# Where disorder makes a wave grow

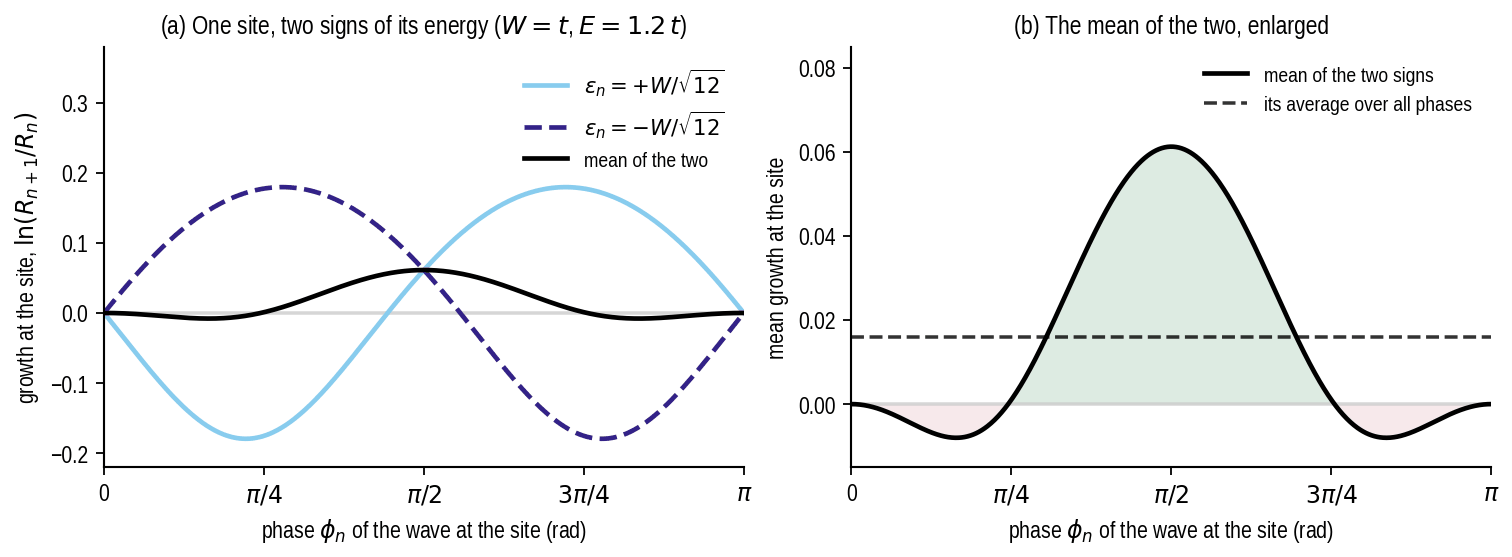

The model is an electron on a chain with hopping $t$ and random site energies $\varepsilon_n$ of variance $W^2/12$. The amplitude on a site is proportional to $R_n\sin\phi_n$.

## Panel (a)

**Light blue peak and trough.** They are equally far from zero: one site acts as an area-preserving shear, so its strongest stretch and squeeze are reciprocal. The bias lies in the widths. The curve crosses zero near 1.4 rad, before $\pi/2$, so about 55% of phases give growth. Averaged over equally likely phases, even one fixed sign produces net growth.

**Triple crossing at $\pi/2$.** The amplitude on the site is largest here, yet the sign of its energy is irrelevant. The first-order term varies as $\sin 2\phi_n$ and vanishes.

## Panel (b)

**Pink lobes.** Averaging over sign does not guarantee growth: at these phases the wave shrinks on average.

**Dashed line.** Its height, about 0.016 per site, gives a localization length of $1/0.016\approx 60$ sites. This assumes equally likely phases, a good approximation for weak disorder at this energy. At the band centre, $E=0$, phases gather around $\pi/4$ and $3\pi/4$, where the mean growth is nearly zero. There the weak-disorder rate is 9% below the equal-phase estimate.